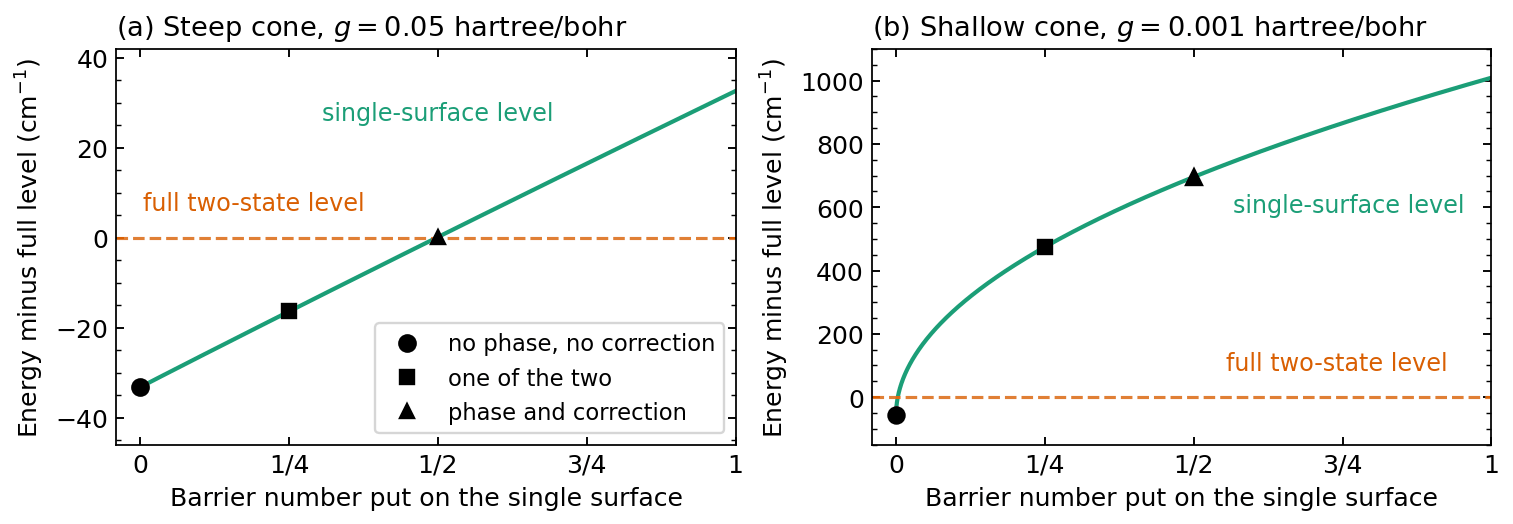

**Examiner:** This is a model calculation: nuclei move in a harmonic bowl with a conical intersection at its centre. The teal curve keeps only the lower electronic surface and adds a repulsion $\hbar^2 s^2/(2M\rho^2)$, where $M$ is the nuclear mass and $\rho$ the distance from the centre. The horizontal axis is the barrier number $s^2$. Why is the curve in (a) almost straight?

**Student:** The steep cone holds the nuclei on a ring away from the centre. There $1/\rho^2$ has a nearly fixed average, so the energy grows in proportion to $s^2$.

**Examiner:** Now find the bowl's vibrational quantum $\hbar\omega$ from (b).

**Student:** Again the nuclei keep their average distance, only a smaller one. I would take the slope and work out the radius first.

**Examiner:** With a fixed distance, what share of the whole climb would be finished at the square?

**Student:** A quarter. But measured from the circle, the square is halfway up to the right-hand end. A quarter of the barrier number gives half the energy, so the climb follows $\sqrt{s^2}=s$.

**Examiner:** What does that say about the nuclei?

**Student:** They sit around the centre, and the barrier reshapes their wavefunction. It starts as $\rho^s$, as if the angular momentum were $s$. In a two-dimensional oscillator the lowest such level is $\hbar\omega(1+s)$.

**Examiner:** And the quantum?

**Student:** From $s=0$ to $s=1$ the energy rises by one $\hbar\omega$. So I subtract the circle's height from the curve's height at the right edge: about $1070\ \mathrm{cm^{-1}}$.

**Examiner:** The bowl was built with $1097\ \mathrm{cm^{-1}}$. Where did the rest go?

**Student:** Into the shallow cone. Its lower surface contributes $-g\rho$. A stronger barrier pushes the nuclei outward, so the right end of the curve is lowered more than the left, and the climb comes out slightly short.